\section*{Two powers of saturation in a blind hole}

\textbf{Lecturer:} Take a model memory capacitor: a blind cylindrical hole of diameter $d$ and depth $L$, to be lined with TiO$_2$ from titanium isopropoxide. The precursor has number density $n$, held at $n_0$ at the mouth. Each unit of wall area consumes precursor at the rate
\begin{equation}
R(n)=\frac{k\,n}{1+K n},
\end{equation}
where $k$ is a velocity and $K$ a volume. Film growth is proportional to $R$. I claim that for shallow depletion the relative loss of growth at the bottom is
\begin{equation}
\ell\equiv 1-\frac{R(n_{\rm bottom})}{R(n_0)}\simeq\frac{\phi^2}{2(1+Kn_0)^2},
\qquad \phi^2=\frac{4kL^2}{dD},
\end{equation}
with $D$ the diffusion coefficient in the hole.

\textbf{Student:} I accept one factor $1+Kn_0$, because a saturated wall consumes less. Why a second one? It looks as if you counted the same effect twice.

\textbf{Lecturer:} Let us settle that with one unknown. My premises are a steady state, uniform temperature, constant $k$, $K$ and $D$, a film thin enough to leave $d$ unchanged, and no consumption on the end face. Now keep two sites, the mouth and the bottom. The mouth site has the fixed density $n_0$ and owns the upper half of the wall. The bottom site has the unknown density $n_1$ and owns the lower half, of area $\pi d L/2$. A diffusive link of length $L$ and cross-section $\pi d^2/4$ joins them. Supply equals consumption at the bottom site:
\begin{equation}
D\,\frac{\pi d^2}{4}\,\frac{n_0-n_1}{L}=\frac{\pi d L}{2}\,\frac{k n_1}{1+K n_1}.
\end{equation}
Define $u=n_1/n_0$, $s=Kn_0$ and $a=\phi^2/2$. Division by $D\pi d^2 n_0/(4L)$ gives
\begin{equation}
1-u=\frac{a\,u}{1+s u}.
\label{eq:site}
\end{equation}

\textbf{Student:} That is a quadratic. Which root do you take?

\textbf{Lecturer:} Clearing the denominator gives $s u^2+(1+a-s)u-1=0$. For $s>0$ the product of the roots is $-1/s$, so one root is positive, and a density needs that one:
\begin{equation}
u=\frac{s-1-a+\sqrt{(s-1-a)^2+4s}}{2s}.
\end{equation}
For $s=0$ the equation is linear and $u=1/(1+a)$.

\textbf{Student:} So far you have a density. Where is the growth?

\textbf{Lecturer:} Put $u$ into the rate law:
\begin{equation}
\ell=1-\frac{u(1+s)}{1+su}=\frac{1-u}{1+su}.
\label{eq:loss}
\end{equation}
The numerator is the depletion. The denominator says how strongly growth responds to it. Now replace the numerator by means of the balance (\ref{eq:site}):
\begin{equation}
\ell=\frac{\phi^2}{2}\,\frac{u}{(1+su)^2}.
\label{eq:exact}
\end{equation}
This holds in the two-site model at any depletion. One factor $1+su$ came from the balance and the other from the rate law, so they are two effects. When $\phi^2\to0$ at fixed $s$, $u\to1$ and the claimed formula follows.

\textbf{Student:} Can I see the second effect without the model?

\textbf{Lecturer:} Differentiate the logarithm of the rate:
\begin{equation}
\frac{d\ln R}{d\ln n}=\frac{1}{1+Kn}.
\end{equation}
A small relative drop in density thus becomes a relative drop in growth that is smaller by $1+Kn_0$. The drop in density is itself $\phi^2/[2(1+Kn_0)]$ to first order, from (\ref{eq:site}). The product has the square.

\textbf{Student:} But you gave the bottom site half the wall. With another share you would get another coefficient. Did you tune it?

\textbf{Lecturer:} The continuous hole decides that. Let $x$ be the depth divided by $L$, measured from the mouth, let $u(x)=n/n_0$ and let $f(u)=u/(1+su)$. The balance on a thin slice, with the wall area $\pi d\,L\,dx$, gives
\begin{equation}
u''=\phi^2 f(u),\qquad u(0)=1,\qquad u'(1)=0 .
\end{equation}
Integrate once from $x$ to the blind end, then once over the whole depth, and exchange the order of integration. With $w=u(1)$,
\begin{equation}
1-w=\phi^2\int_0^1 x\,f(u(x))\,dx .
\label{eq:weight}
\end{equation}
Consumption at depth $x$ lowers the bottom density with weight $x$, and $\int_0^1 x\,dx=1/2$. That is the half wall.

\textbf{Student:} Only if $f$ is the same at all depths, which it isn't.

\textbf{Lecturer:} Then let us bound it. The density falls from $1$ to $w$ with depth, and $f$ increases with $u$, so $f(w)\le f(u(x))\le f(1)$. Equation (\ref{eq:weight}) becomes
\begin{equation}
\frac{\phi^2}{2}\,\frac{w}{1+sw}\;\le\;1-w\;\le\;\frac{\phi^2}{2(1+s)} .
\label{eq:bracket}
\end{equation}
Compare the left inequality with (\ref{eq:site}): the two-site density turns it into an equality. The function $1-v-a v/(1+sv)$ decreases with $v$ and vanishes at the two-site value $u$. At $w$ it is not negative, hence $w\le u$. The two-site model therefore never overstates the depletion of the continuous hole.

\textbf{Student:} And the loss of growth?

\textbf{Lecturer:} The expression $(1-v)/(1+sv)$ decreases with $v$, so the order is reversed. The right side of (\ref{eq:bracket}) gives the smallest $w$ allowed, $1-\phi^2/[2(1+s)]$. For $\phi^2<2(1+s)$, where this is positive, we get
\begin{equation}
\ell_{\rm two\mbox{-}site}\;\le\;\ell_{\rm hole}\;\le\;\frac{\phi^2}{2(1+s)^2-s\phi^2}.
\label{eq:squeeze}
\end{equation}
Divide by $\phi^2$ and let $\phi^2\to0$ at fixed $s$. Both ends tend to $1/[2(1+s)^2]$, so the hole between them does too. The general statement is proved, and the smallest model has its coefficient.

\textbf{Student:} Now numbers, please.

\textbf{Lecturer:} Take $d=100$ nm, $L=5000$ nm, a temperature of 500 K and a precursor mass of 284 amu. Assume that molecules collide with the wall alone and leave it diffusely. For a long cylinder the Knudsen result is then
\begin{equation}
D=\frac{d}{3}\sqrt{\frac{8k_{\rm B}T}{\pi m}},
\end{equation}
where $m$ is the molecular mass. This gives $D=0.0644$ cm$^2$/s, independent of pressure. For the surface I assume $k=0.1$ cm/s, and that the rate reaches half its maximum $k/K$ at an assumed precursor partial pressure $P_{1/2}=5$ Pa. The half-maximum lies at $Kn=1$, so for an ideal gas at fixed temperature $Kn_0=P/P_{1/2}$, with $P$ the precursor partial pressure at the mouth. These assumptions make the results those of a model hole. They give $\phi^2=0.155$.

I compare a wall with $K=0$, at the same $k$, with the saturating wall at $P=10$ Pa and $P=40$ Pa. All losses are in percent.

\begin{center}
\begin{tabular}{lccc}
\hline
$Kn_0$ & Two-site loss & Upper bound for hole & $\phi^2/[2(1+Kn_0)^2]$\\
\hline
0 & 7.21 & 7.77 & 7.77\\
2 & 0.871 & 0.878 & 0.863\\
8 & 0.0966 & 0.0967 & 0.0959\\
\hline
\end{tabular}
\end{center}

The continuous hole lies between the second and third columns, by (\ref{eq:squeeze}).

\textbf{Student:} Can you check one row against a solved profile?

\textbf{Lecturer:} The first. With $K=0$ the equation is linear, and its solution is
\begin{equation}
u(x)=\frac{\cosh[\phi(1-x)]}{\cosh\phi},\qquad \ell_{\rm hole}=1-\frac{1}{\cosh\phi}.
\end{equation}
The loss is 7.30\%, inside its bracket.

\textbf{Student:} In the first row your formula exceeds the two-site loss. In the second it falls below it. So is it an overestimate or an underestimate?

\textbf{Lecturer:} The two-site model answers that too. Divide (\ref{eq:exact}) by the formula and subtract one:
\begin{equation}
\frac{\ell}{\phi^2/[2(1+s)^2]}-1=\frac{(1-u)(s^2u-1)}{(1+su)^2}.
\end{equation}
The sign is that of $s^2u-1$. Depletion lowers the consumption, which reduces the loss. It also takes the bottom out of saturation, which makes growth there more sensitive. For $s^2u>1$ the second effect wins and the two-site loss exceeds the formula.

\textbf{Student:} Then the gain isn't quite $(1+Kn_0)^2$ either.

\textbf{Lecturer:} At finite depletion it isn't. From $K=0$ to $Kn_0=2$ the two-site loss shrinks by a factor of 8.28, while $(1+Kn_0)^2=9$. The ratio falls short because the unsaturated loss lies below its estimate and the saturated loss above its own.

\textbf{Student:} Here is my real objection. Your saturated wall also grows film more slowly than the wall with $K=0$. Couldn't I lower $k$ on an unsaturated wall and get the same benefit?

\textbf{Lecturer:} You get one of the two powers. To match the growth at the mouth at the same $n_0$, your wall needs the rate constant $k/(1+s)$. Its first-order loss is then
\begin{equation}
\ell_{\rm matched}\simeq\frac{\phi^2}{2(1+s)},
\end{equation}
with $\phi^2$ still defined by the original $k$. The saturated wall keeps an advantage of $1+s$, because its growth responds less to the depletion. In the two-site model with $Kn_0=2$, the matched unsaturated wall loses 2.52\% and the saturated one 0.871\%. The ratio is 2.90, against $1+Kn_0=3$.

The plot below shows both two-site losses against the precursor pressure $P$ at the mouth, with $\phi^2=0.155$ and $P_{1/2}=5$ Pa held fixed and the unsaturated wall matched anew at each pressure. Well above $P_{1/2}$ the matched wall's loss falls roughly as $1/P$ and the saturating wall's roughly as $1/P^2$, so the gap between them keeps widening.

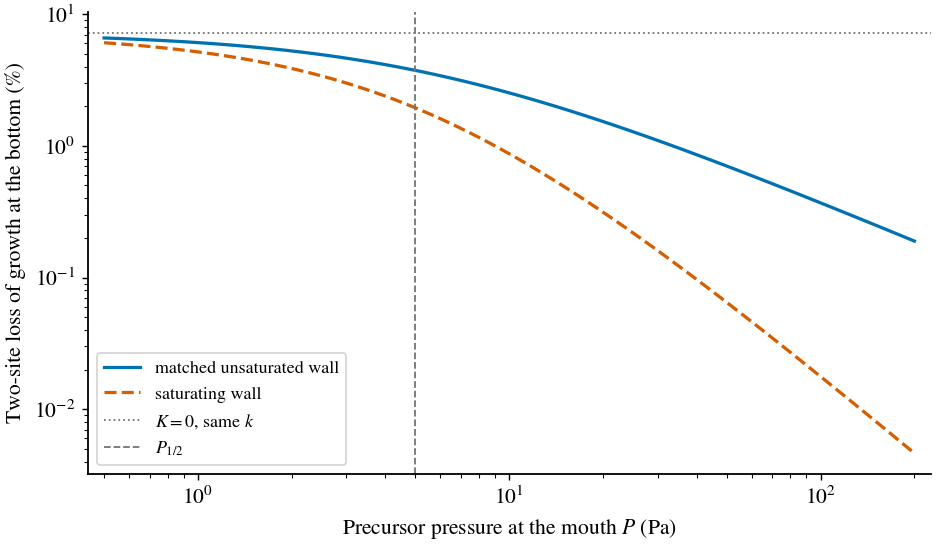

\textbf{Student:} And if I leave the chemistry alone and raise the precursor pressure?

\textbf{Lecturer:} With $k$, $K$ and $D$ fixed, $\phi^2$ stays put and $s$ rises. The growth rate at the mouth is proportional to $s/(1+s)$, so it rises as well. Between the last two rows of the table it increases by a factor of 1.33, and the two-site loss at the bottom falls by a factor of 9.02. Here you need not pay for conformality with growth rate.

\textbf{Student:} So the square is one power for less consumption and one for less sensitivity, and the first power is what slowing the reaction would also give me.

\textbf{Lecturer:} Yes. Equation (\ref{eq:exact}) shows both at one site, and the bounds in (\ref{eq:squeeze}) carry the coefficient over to the continuous hole.